# Minimum temperature swing for thermally released layers

## Premises and conventions

A modified layer of thickness $d$ covers a surface. It is held at temperature $T_1$ for a time $t_1$ while the modification runs, and is then released by sublimation at $T_2$ during a time $t_2$. At most a fraction $\varepsilon$ of the layer, with $0<\varepsilon<1$, may be lost in the first step. The study rests on these premises:

- Sublimation is of zero order: the surface recedes at a speed $v(T)$ that does not depend on how much of the layer is left, until the layer is gone.
- The speed follows $v(T)=v_\infty e^{-H/RT}$, with constant $v_\infty$ and constant $H>0$. Here $H$ is the sublimation enthalpy per mole of departing molecules and $R$ is the gas constant. A prefactor proportional to $T^{-1/2}$ is restored in a later section.
- Each step is isothermal, and the ramps between the steps take no time.
- Vapour does not return, and the substrate neither consumes nor renews the layer.
- The release step is sized for the full thickness $d$, so that it also clears a layer that lost nothing in the first step.

The numbers refer to a model AlCl$_3$ layer on aluminium. The hold lasts 20 s at 240 K, the release lasts 5 s, and the permitted loss is $\varepsilon=$ 0.01. The enthalpy is assumed to be $H=$ 120 kJ/mol. The temperatures below are therefore results of this model.

## The bound

The two requirements are

$$
v(T_1)\,t_1\le \varepsilon d,\qquad v(T_2)\,t_2\ge d .
$$

A thickness that satisfies both exists if and only if the interval from $v(T_1)t_1/\varepsilon$ to $v(T_2)t_2$ is not empty, that is, if

$$
\frac{v(T_2)}{v(T_1)}\ge \frac{t_1}{\varepsilon t_2}.
$$

The prefactor cancels from the ratio of speeds. Taking logarithms gives

$$
\boxed{\;\frac1{T_1}-\frac1{T_2}\ge\frac{R}{H}\,L,\qquad L=\ln\frac{t_1}{\varepsilon t_2}\;}
$$

The bound is necessary for any layer. For a prescribed thickness it is not sufficient, because $d$ must also lie in the interval. At equality the interval shrinks to the single thickness $d_*=v(T_1)t_1/\varepsilon$.

If $L\le0$, the inequality holds at $T_2=T_1$ and no upward swing is needed. This requires $\varepsilon\ge t_1/t_2$, which is impossible for $t_1\ge t_2$ because $\varepsilon<1$. From here on $L>0$.

## Dimensional analysis

The bound connects three temperatures, $T_1$, $T_2$ and $H/R$, two times, and the pure number $\varepsilon$. Six quantities with two independent dimensions form four dimensionless groups:

$$
\frac{T_2}{T_1},\qquad x_1=\frac{H}{RT_1},\qquad \frac{t_1}{t_2},\qquad \varepsilon .
$$

The rate law reduces their number further. The times and the loss enter through $L$, and $L$ enters through its ratio to $x_1$. With

$$
a=\frac{L}{x_1}=\frac{RT_1L}{H},
$$

equality in the bound reads $T_1/T_2=1-a$. The minimum swing $\Delta T=T_2-T_1$ at fixed $T_1$ is then

$$
\frac{\Delta T}{T_1}=\frac{a}{1-a},\qquad 0<a<1 .
$$

One curve thus covers every choice of enthalpy, hold temperature, times and permitted loss. For $a\ge1$ no finite $T_2$ suffices: even as $T_2\to\infty$ the speed ratio stays below $e^{x_1}$, while the requirement is $e^{L}\ge e^{x_1}$.

For the model layer, $x_1=$ 60.1, $L=$ 5.99 and $a=$ 0.0996. The release temperature is at least 266.6 K, a swing of 26.6 K.

## Small and large swings

**Small $a$.** Expansion of the geometric series gives

$$
\frac{\Delta T}{T_1}=a+a^2+O(a^3),\qquad
\Delta T=\frac{RT_1^2L}{H}\left(1+\frac{RT_1L}{H}+\cdots\right).
$$

The leading swing is proportional to $T_1^2$, to $L$ and to $1/H$. The first correction is positive, because equal steps in $1/T$ correspond to larger steps in $T$ as the temperature rises. The full remainder beyond the linear term is $a^2/(1-a)$, so the linear form underestimates the swing by the fraction $a$ of its full value.

**Large swing.** Put $\delta=1-a$ with $\delta\to0^+$. Then

$$
\frac{\Delta T}{T_1}=\frac1\delta-1 .
$$

The leading term is $1/\delta$ and its correction is $-1$. Near this end the swing depends on the distance from the ceiling $a=1$, and a small change in any parameter of $a$ changes the swing strongly.

**Crossover.** The remainder $a^2/(1-a)$ equals the linear term $a$ at $a=\tfrac12$. There $T_2=2T_1$. This point serves as the boundary between the two regimes.

How does the minimum swing pass from the linear law to the divergence at the ceiling? The plot shows $\Delta T/T_1$ without the square-root factor as a function of $a$, together with the leading terms $a$ and $1/\delta=1/(1-a)$; no other parameter enters. The full curve leaves the linear term as $a$ grows and approaches $1/\delta$ near the ceiling, while the model layer at $a=$ 0.0996 lies on the small-swing side of the crossover.

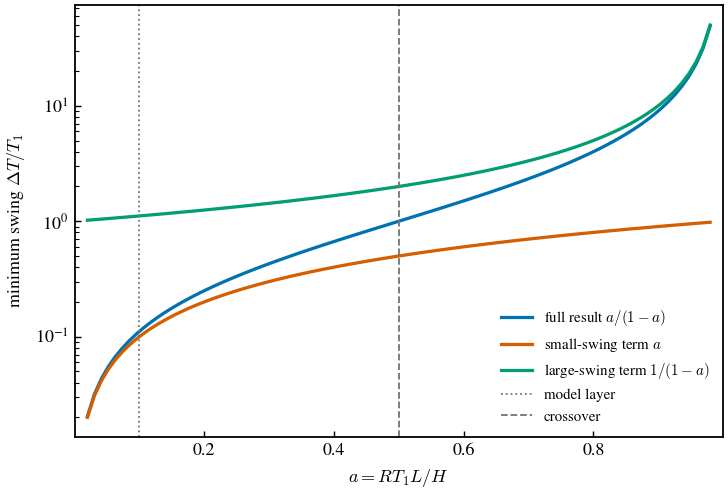

**Local exponents.** Logarithmic differentiation of $\Delta T=T_1a/(1-a)$ gives

$$
\frac{\partial\ln\Delta T}{\partial\ln H}=-\frac{T_2}{T_1},\qquad
\frac{\partial\ln\Delta T}{\partial\ln L}=\frac{T_2}{T_1},\qquad
\frac{\partial\ln\Delta T}{\partial\ln T_1}=1+\frac{T_2}{T_1},
$$

each with the other two variables held fixed. For small $a$ the exponents tend to $-1$, $1$ and $2$. At the crossover they are $-2$, $2$ and $3$. For the model layer $T_2/T_1=$ 1.11, so a one-percent error in $H$ shifts the predicted swing by about 1.11 percent in the opposite direction.

## Each parameter in turn

**Permitted loss.** Since $L=\ln(t_1/t_2)-\ln\varepsilon$, a stricter loss limit raises the swing logarithmically while $a$ is small. At any $a$,

$$
\frac{\partial T_2}{\partial\ln\varepsilon}=-\frac{RT_2^2}{H}.
$$

The logarithmic law ends at a finite loss,

$$
\varepsilon_{\min}=\frac{t_1}{t_2}\,e^{-H/RT_1},
$$

where $a=1$. A limit $\varepsilon\le\varepsilon_{\min}$ cannot be met at that $T_1$ with those times.

At the other end, let $\varepsilon=(t_1/t_2)(1-\eta)$ with small positive $\eta$ and $\varepsilon<1$. Then $L=-\ln(1-\eta)=\eta+\eta^2/2+\cdots$, and

$$
\frac{\Delta T}{T_1}=\frac{\eta}{x_1}+\left(\frac1{2x_1}+\frac1{x_1^2}\right)\eta^2+O(\eta^3).
$$

The swing starts linearly from the threshold. The first part of the quadratic coefficient comes from the logarithm, and the second from the conversion of $1/T$ to $T$.

**Times.** The times act through $t_1/t_2$. Multiplying this ratio by a factor has the same effect on the bound as dividing $\varepsilon$ by it. Stretching both times by a common factor leaves the bound unchanged.

**Enthalpy at fixed $T_1$.** For $H\gg RT_1L$ the swing falls as $1/H$. As $H$ decreases towards $RT_1L$ from above, the swing diverges. At fixed $T_1$ and $L$, a stronger temperature dependence of the speed, that is, a larger $H$, thus gives a smaller swing.

**Hold temperature at fixed $H$.** For $T_1\ll H/(RL)$ the swing grows as $T_1^2$. It diverges at $T_1=H/(RL)$.

The following table places these boundaries for the model, changing one parameter at a time. They locate regimes of the formula and carry no claim that a solid layer exists there.

| Parameter changed | Crossover, $a=1/2$ | Ceiling, $a=1$ |
|---|---|---|
| $\varepsilon$ | 3.50 × 10⁻¹³ | 3.06 × 10⁻²⁶ |
| $t_1/t_2$ | 1.14 × 10¹¹ | 1.31 × 10²⁴ |
| $H$ (kJ/mol) | 23.9 | 12.0 |
| $T_1$ (K) | 1200 | 2410 |

## The square-root temperature factor

Let the vapour be ideal and the volume of the solid be neglected beside that of the vapour. With constant $H$, the Clausius–Clapeyron relation gives $p=p_0e^{-H/RT}$. For a constant evaporation coefficient $\alpha$ and molecular mass $m$, the Hertz–Knudsen flux into vacuum is

$$
J=\frac{\alpha p}{\sqrt{2\pi mk_{\mathrm B}T}}\;\propto\;T^{-1/2}e^{-H/RT}.
$$

With constant density of the layer, $v\propto J$. The ratio of speeds acquires a factor $\sqrt{T_1/T_2}$, and the condition becomes

$$
\frac1{T_1}-\frac1{T_2}\ge\frac RH\left[L+\frac12\ln\frac{T_2}{T_1}\right].
$$

The added term is positive for $T_2>T_1$, so the factor raises the minimum swing.

**Leading correction.** Write $y=T_2/T_1$. Equality means $x_1(1-1/y)=L+\tfrac12\ln y$. For large $x_1$ at fixed $L$, the first approximation is $y-1=L/x_1$, hence $\tfrac12\ln y=L/(2x_1)+O(x_1^{-2})$. Inserting this in the right-hand side and expanding gives

$$
\frac{\Delta T}{T_1}=\frac{L}{x_1}+\frac{L^2+L/2}{x_1^2}+O(x_1^{-3}).
$$

The term $L^2$ stems from the conversion of $1/T$ to $T$, and the term $L/2$ from the square root. They are equal at $L=\tfrac12$. Above this crossover the conversion gives the larger correction. For $t_1/t_2\ge e^{1/2}$ this is the case at every $\varepsilon<1$, because then $L>\ln(t_1/t_2)\ge\tfrac12$.

**An equivalent reading.** The local slope of the speed defines an apparent enthalpy

$$
H_{\mathrm{app}}=-R\,\frac{d\ln v}{d(1/T)}=H-\tfrac12RT .
$$

Replacing $H$ by $H_{\mathrm{app}}(T_1)$ in the leading swing $RT_1^2L/H$ reproduces the term $L/(2x_1^2)$. An enthalpy obtained from the slope of $\ln v$ near $T_1$ therefore already contains the leading effect of the square root.

**Large swings.** In terms of $x=H/RT$ the speed is proportional to $x^{1/2}e^{-x}$, which has its maximum at $x=\tfrac12$, or $T=2H/R$. For $x_1>\tfrac12$ a release temperature exists if and only if

$$
L\le L_{\max}=x_1-\tfrac12-\tfrac12\ln(2x_1).
$$

The divergence at $L=x_1$ is replaced by an end point at finite temperature. At $L=L_{\max}$ the formula without the square root gives $T_2=(H/R)/(x_1-L_{\max})$, whereas the condition with it gives $2H/R$. Their ratio is

$$
\frac{2H/R}{(H/R)/(x_1-L_{\max})}=1+\ln(2x_1).
$$

For the model, $L_{\max}=$ 57.2 and this ratio is 5.79. For large $x_1$ at fixed $L$, the square root thus raises the swing by the fraction $1/(2x_1)$ to leading order, whereas at the end point it raises the release temperature by the factor $1+\ln(2x_1)$.

The table compares the approximations at $T_1=$ 240 K. All swings are in kelvin.

| $\varepsilon$ | $L$ | $T_1a$ | $T_1(a+a^2)$ | $T_1a/(1-a)$ | With square root |
|---|---|---|---|---|---|
| 0.1 | 3.69 | 14.72 | 15.63 | 15.68 | 15.83 |
| 0.01 | 5.99 | 23.91 | 26.29 | 26.56 | 26.82 |
| 0.001 | 8.29 | 33.10 | 37.67 | 38.40 | 38.80 |

## Releasing what is left

The convention of sizing the release for the full thickness can be relaxed. Suppose the first step removes its full allowance $\varepsilon d$ in every cycle. The second step then has to remove $(1-\varepsilon)d$, and the required speed ratio is $(1-\varepsilon)t_1/(\varepsilon t_2)$. In the bound without the square root, $L$ is replaced by

$$
L_{\mathrm{left}}=L+\ln(1-\varepsilon)=L-\varepsilon+O(\varepsilon^2).
$$

To first order the release temperature falls by $RT_2^2\varepsilon/H$. For the model layer the full shift is 0.049 K.

## A prescribed thickness

The speed law without the square root is used again. A prescribed $d$ adds the quantities $d$ and $v_\infty$ and the dimension of length, hence one further group. Let

$$
K=\ln\frac{v_\infty t_2}{d}>0 .
$$

The two original requirements become separate limits on the temperatures:

$$
T_1\le T_1^{\max}=\frac{H}{R(K+L)},\qquad
T_2\ge T_2^{\min}=\frac{H}{RK}.
$$

The smallest swing for this layer, with $T_1$ free to be chosen, is their difference:

$$
\Delta T_d=\frac HR\,\frac{L}{K(K+L)} .
$$

At these temperatures $a=L/(K+L)$, so the crossover $a=\tfrac12$ lies at $K=L$. The two regimes are

$$
\Delta T_d=\frac{HL}{RK^2}\left(1-\frac LK+\cdots\right)\quad(K\gg L),
$$

$$
\Delta T_d=\frac{H}{RK}\left(1-\frac KL+\cdots\right)\quad(K\ll L).
$$

**Two scalings with enthalpy.** At fixed $v_\infty$, $d$ and times, $\Delta T_d$ is proportional to $H$. At fixed $T_1$, the leading swing is proportional to $1/H$. The results agree: in the first case $T_1^{\max}$ itself grows in proportion to $H$, so that $RT_1^2L/H$ also grows in proportion to $H$.

**Scaling with thickness.** Since $dK/d\ln d=-1$,

$$
\frac{d\,\Delta T_d}{d\ln d}=\frac RH\left[(T_2^{\min})^2-(T_1^{\max})^2\right]>0 .
$$

A thicker layer processed in the same times needs a higher release temperature and a larger minimum swing in kelvin, and it tolerates a higher hold temperature. The difference $1/T_1^{\max}-1/T_2^{\min}$ stays at $RL/H$. Stretching both times by a common factor $c>1$ changes $K$ to $K+\ln c$ and reduces the swing.

**Numbers for the model layer.** Let the recession speed at 240 K be assumed as 2 × 10⁻⁴ nm/s. The pair of temperatures that saturates the bound, 240 K and 266.6 K, then fits the thickness $d_*=$ 0.400 nm. It does not clear a layer of 1 nm in the time allowed.

| Thickness (nm) | $K$ | $T_1^{\max}$ (K) | $T_2^{\min}$ (K) | $\Delta T_d$ (K) |
|---|---|---|---|---|
| 1 | 53.2 | 243.7 | 271.1 | 27.4 |
| 10 | 50.9 | 253.6 | 283.4 | 29.8 |

If the 1 nm layer is nevertheless held at 240 K, its loss is the fraction 0.00400, below the permitted one. The release still has to reach 271.1 K, so the swing is 31.1 K. Raising the hold temperature to $T_1^{\max}$ uses up the permitted loss and brings the swing down to the minimum for that thickness.